# Width and centre-line variance of a strip with correlated edges

## Geometry and conventions

A fin or nanosheet strip runs along $z$ and has nominal width $W_0$ along $x$. In a given cross-section its left and right edges lie at

$$x_L=-\frac{W_0}{2}+u_L,\qquad x_R=\frac{W_0}{2}+u_R .$$

The displacements $u_L$ and $u_R$ are random, and both are counted positive in the $+x$ direction. Angle brackets denote an average over an ensemble of strips at the same $z$. The edges have zero mean displacement and equal roughness $\sigma_e>0$, defined as one standard deviation:

$$\langle u_L\rangle=\langle u_R\rangle=0,\qquad \langle u_L^2\rangle=\langle u_R^2\rangle=\sigma_e^2,\qquad \langle u_Lu_R\rangle=\rho\,\sigma_e^2 . \tag{1}$$

The last relation defines the cross-correlation $\rho$. Positive $\rho$ means that the edges tend to move in the same direction. Counting each displacement along its outward normal would reverse the sign of $u_L$ and hence of $\rho$.

The local width is $W=x_R-x_L=W_0+w$, and the centre line lies at $c=(x_L+x_R)/2$, so that

$$w=u_R-u_L,\qquad c=\frac{u_L+u_R}{2}. \tag{2}$$

Both have zero mean. Their variances are $\sigma_W^2=\langle w^2\rangle$ and $\sigma_c^2=\langle c^2\rangle$.

## Two edges with two positions each

A fluctuating edge needs at least two positions. The model therefore consists of one cross-section with

$$u_L=s_L\sigma_e,\qquad u_R=s_R\sigma_e,\qquad s_L,s_R=\pm1 ,$$

and with $2\sigma_e<W_0$, so that the width is positive in every state. The mean square of each displacement is $\sigma_e^2$ by construction.

The four probabilities $p(s_L,s_R)$ follow from the remaining conditions in (1) and from normalisation. Adding and subtracting the conditions $\langle s_L\rangle=0$ and $\langle s_R\rangle=0$ gives $p(+,+)=p(-,-)$ and $p(+,-)=p(-,+)$. Normalisation and the correlation then read

$$2p(+,+)+2p(+,-)=1,\qquad 2p(+,+)-2p(+,-)=\rho ,$$

with the solution

$$p(s_L,s_R)=\frac{1+\rho\,s_Ls_R}{4}. \tag{3}$$

All four probabilities are non-negative for $-1\le\rho\le1$. Equation (2) assigns a width change and a centre position to each state.

| $(s_L,s_R)$ | Cross-section | Probability | $w$ | $c$ |
|---|---|---|---|---|
| $(+,+)$ | shifted right | $(1+\rho)/4$ | $0$ | $+\sigma_e$ |
| $(-,-)$ | shifted left | $(1+\rho)/4$ | $0$ | $-\sigma_e$ |
| $(-,+)$ | widened | $(1-\rho)/4$ | $+2\sigma_e$ | $0$ |
| $(+,-)$ | narrowed | $(1-\rho)/4$ | $-2\sigma_e$ | $0$ |

The last two states contribute to the width variance and the first two to the centre-line variance:

$$\sigma_W^2=2\cdot\frac{1-\rho}{4}\,(2\sigma_e)^2,\qquad \sigma_c^2=2\cdot\frac{1+\rho}{4}\,\sigma_e^2 .$$

Hence

$$\boxed{\;\sigma_W^2=2\sigma_e^2(1-\rho),\qquad \sigma_c^2=\frac{\sigma_e^2}{2}(1+\rho)\;} \tag{4}$$

The product $wc$ vanishes in every state, so $\langle wc\rangle=0$. At $\rho=1$ the strip shifts with constant width. At $\rho=-1$ it widens and narrows about a fixed centre line.

## The general statement

Now let $(u_L,u_R)$ have any joint distribution that satisfies (1). Its covariance matrix $C$, and the matrix $T$ that maps $(u_L,u_R)$ to $(w,c)$, are

$$C=\sigma_e^2\begin{pmatrix}1&\rho\\ \rho&1\end{pmatrix},\qquad T=\begin{pmatrix}-1&1\\ \tfrac12&\tfrac12\end{pmatrix}.$$

Because averaging is linear, the covariance matrix of $(w,c)$ is

$$TCT^{\mathsf T}=\begin{pmatrix}2\sigma_e^2(1-\rho)&0\\ 0&\tfrac12\sigma_e^2(1+\rho)\end{pmatrix}. \tag{5}$$

This reproduces (4) and $\langle wc\rangle=0$, with no premise about the shape of the distribution or the correlation along $z$. The diagonal entries cannot be negative, so $|\rho|\le1$ for any distribution. The four-state model thus covers the whole allowed range of $\rho$.

The factors 2 and 1/2 come from the normalisation of the eigenvectors of $C$. The antisymmetric mode has amplitude $a_-=(u_R-u_L)/\sqrt2$ and variance $\sigma_e^2(1-\rho)$. The symmetric mode has amplitude $a_+=(u_R+u_L)/\sqrt2$ and variance $\sigma_e^2(1+\rho)$. Since $w=\sqrt2\,a_-$ and $c=a_+/\sqrt2$, the first variance is doubled and the second halved.

Solving (4) for the edge parameters gives

$$\sigma_e^2=\sigma_c^2+\frac{\sigma_W^2}{4},\qquad \rho=\frac{4\sigma_c^2-\sigma_W^2}{4\sigma_c^2+\sigma_W^2}. \tag{6}$$

At fixed edge roughness, a decrease of the width variance is therefore accompanied by an increase of the centre-line variance one quarter as large. The width variance fixes the product $\sigma_e^2(1-\rho)$, and the centre-line variance supplies the second relation needed to separate the two factors.

For unequal roughnesses $\sigma_L$ and $\sigma_R$, with $\langle u_Lu_R\rangle=\rho\sigma_L\sigma_R$, the same transformation yields

$$\sigma_W^2=\sigma_L^2+\sigma_R^2-2\rho\sigma_L\sigma_R,\qquad \sigma_c^2=\frac{\sigma_L^2+\sigma_R^2+2\rho\sigma_L\sigma_R}{4},\qquad \langle wc\rangle=\frac{\sigma_R^2-\sigma_L^2}{2}.$$

Width and centre line are thus uncorrelated if and only if the two roughnesses are equal.

## A nanosheet strip in numbers

Take a model strip with $W_0$ = 30 nm, $\sigma_e$ = 1 nm and an assumed correlation $\rho$ = 0.8. Each shifted state has probability 0.45, and the widened and narrowed states have probability 0.050 each. The possible widths are 28, 30 and 32 nm. The table gives the standard deviations from (4) for this correlation and four others.

| $\rho$ | $\sigma_W$ (nm) | $\sigma_c$ (nm) | $\sigma_W/W_0$ (%) |
|---|---|---|---|
| $-1$ | 2 | 0 | 6.67 |
| $0$ | 1.41 | 0.707 | 4.71 |
| $1/2$ | 1 | 0.866 | 3.33 |
| 0.8 | 0.632 | 0.949 | 2.11 |
| $1$ | 0 | 1 | 0 |

By (4), the width fluctuates less than a single edge when $\rho>1/2$, and less than the centre line when $\rho>3/5$. Treating the edges of the model strip as uncorrelated would overestimate $\sigma_W$ by the factor $(1-\rho)^{-1/2}$ = 2.24.

The plot below shows $\sigma_W$ and $\sigma_c$ from (4) over the whole range of $\rho$ at fixed $\sigma_e$ = 1 nm, with the model strip marked at $\rho$ = 0.8. As $\rho$ increases, $\sigma_c$ rises from zero to $\sigma_e$, while $\sigma_W$ falls from $2\sigma_e$ to zero, crossing $\sigma_e$ at $\rho=1/2$ and $\sigma_c$ at $\rho=3/5$. The fall is steepest near $\rho=1$, so the width fluctuation of a strongly correlated strip is sensitive to small changes in $\rho$.

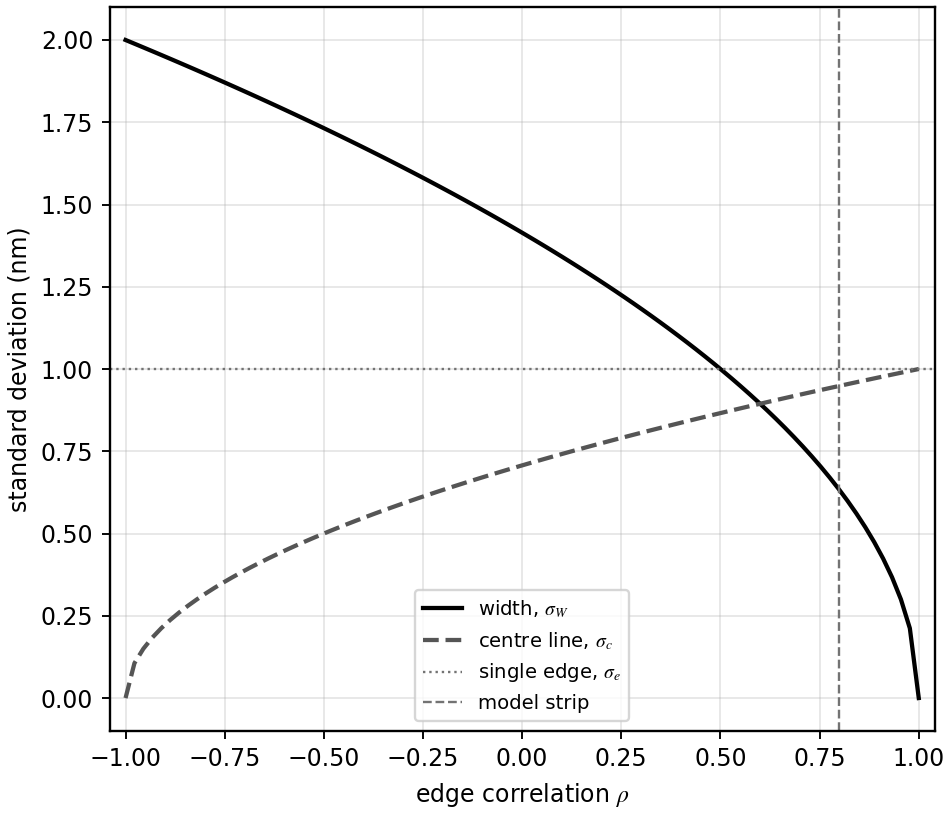

## What the variances leave open

Compare the four-state model with jointly Gaussian edges that have the same $C$, for $|\rho|<1$. The Gaussian density is proportional to $e^{-Q/2}$. Substituting $u_L=c-w/2$ and $u_R=c+w/2$, a change of variables with unit Jacobian, gives

$$Q=\frac{u_L^2-2\rho\,u_Lu_R+u_R^2}{\sigma_e^2(1-\rho^2)}=\frac{w^2}{\sigma_W^2}+\frac{c^2}{\sigma_c^2}.$$

The density factorises, so $w$ and $c$ are independent and $\langle w^2c^2\rangle=\sigma_e^4(1-\rho^2)$. In the four-state model $\langle w^2c^2\rangle=0$: there $w$ and $c$ are uncorrelated but dependent.

The two distributions also differ in the probability that the strip is narrower than $W_0-d$. For $0<d<2\sigma_e$,

$$P_{\text{four-state}}=\frac{1-\rho}{4},\qquad P_{\text{Gauss}}=\frac12\operatorname{erfc}\!\left(\frac{d}{\sqrt2\,\sigma_W}\right).$$

For the model strip and $d$ = 1.5 nm these are 5 % and 0.885 %. Equal variances therefore do not imply equal fractions of strips outside a width tolerance.

## Consequence for a confinement level

Assume a carrier of constant effective mass $m$ between hard walls, in a straight strip with the given cross-section. Its lowest lateral state is proportional to $\sin[\pi(x-x_L)/W]$ and has energy

$$E=\frac{\pi^2\hbar^2}{2mW^2},$$

which is independent of $c$. Let $E_0$ be the value at $W_0$, let $\epsilon=2\sigma_e/W_0$, and let $q=(1-\rho)/2$ be the probability that the width differs from $W_0$. The shifted states have $E=E_0$. The states with $w=\pm2\sigma_e$ have

$$\frac{E}{E_0}-1=\frac{1}{(1\pm\epsilon)^2}-1=A\mp B,\qquad A=\frac{\epsilon^2(3-\epsilon^2)}{(1-\epsilon^2)^2},\qquad B=\frac{2\epsilon}{(1-\epsilon^2)^2}.$$

Averaging with (3) gives the mean and the variance $\sigma_E^2$ of the level in closed form:

$$\frac{\langle E\rangle}{E_0}=1+qA,\qquad \frac{\sigma_E^2}{E_0^2}=qB^2+q(1-q)A^2 . \tag{7}$$

To leading order in $\epsilon$ the relative variance is $4q\epsilon^2$, so that

$$\frac{\sigma_E}{E_0}\simeq\frac{2\sigma_W}{W_0}=\frac{2\sigma_e}{W_0}\sqrt{2(1-\rho)} . \tag{8}$$

For the model strip, (7) gives a mean upward shift of 0.134 % of $E_0$ and a standard deviation of 4.27 % of $E_0$. The leading-order form (8) gives 4.22 %, and it would give 9.43 % for uncorrelated edges of the same roughness. To this order the edge statistics enter the spread of the level through the width variance $2\sigma_e^2(1-\rho)$.